A field at a metal surface helps electrons out in two ways: it lowers the barrier, so that more hot electrons pass over it, and it thins the barrier, so that electrons can tunnel through. The map comes from a model of a flat metal with an image-charge barrier and a rough work function $W=5.3$ eV, as for iridium. The black lines divide it by the energy at which most electrons leave. The dashed lines give the factor by which barrier lowering alone multiplies the classical thermal current.

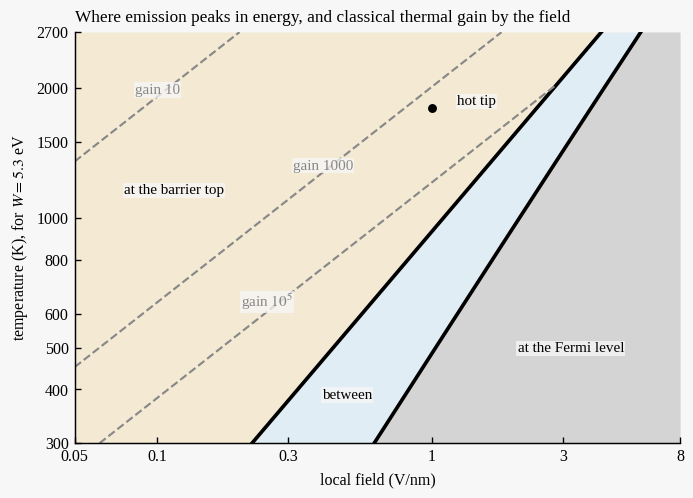

**1. How far can the hot tip cool, at fixed field, before its emission peak leaves the barrier top?**

Go straight down from the dot to the first black line: a little above 900 K, about half the starting temperature. Down to there, the tunnelling probability rises with energy faster than the thermal occupation falls, so the peak stays at the top. Continue to the second black line to find where emission from the Fermi level takes over. Both lines mark shifts of the peak, not sudden switches of the current.

**2. How much does the field multiply the hot tip's thermal current?**

The gain is $e^{\Delta/kT}$, where $\Delta$ is the barrier lowering and $kT$ the thermal energy. At fixed field, its logarithm therefore goes as $1/T$. Directly above the dot, the "gain 1000" line passes at about 2000 K. At 1800 K the power of ten is then $3\times2000/1800\approx3.3$, a gain of about 2000.

Wave effects are small beside this. With the metal's interior set 15 eV below vacuum, tunnelling and reflection together raise the current at this field by only 17%.

**3. Up to what field can emission peak at the barrier top and still have a classical gain of $10^5$?**

Up to about 2.8 V/nm, where the lowest dashed line ends on the black line. The lowering grows as the square root of the field, so a line of constant gain climbs as $\mathcal E^{1/2}$, with $\mathcal E$ the local field. The black boundary climbs more steeply, as $\mathcal E^{3/4}$. To the right of their meeting point, keeping the peak at the top takes so much heat that the gain stays below $10^5$.

**4. If a coating cuts $W$ to 2.9 eV, which lines move, and what happens to the current?**

Only the lower black line moves. The dashed lines and the upper boundary depend on the barrier's lowering and its curvature at the top, which the field alone sets. For a simple triangular barrier the lower boundary temperature scales as $1/\sqrt W$, so it rises by about $\sqrt{5.3/2.9}\approx1.35$. At the dot's field that still leaves it well below the upper line, and the dot keeps its regime and its gain.

The current changes enormously. At 1800 K, $kT=0.155$ eV, and removing 2.4 eV from the barrier multiplies the thermal current by $e^{2.4/0.155}\approx5\times10^6$. Here the work function matters far more than the field's gain.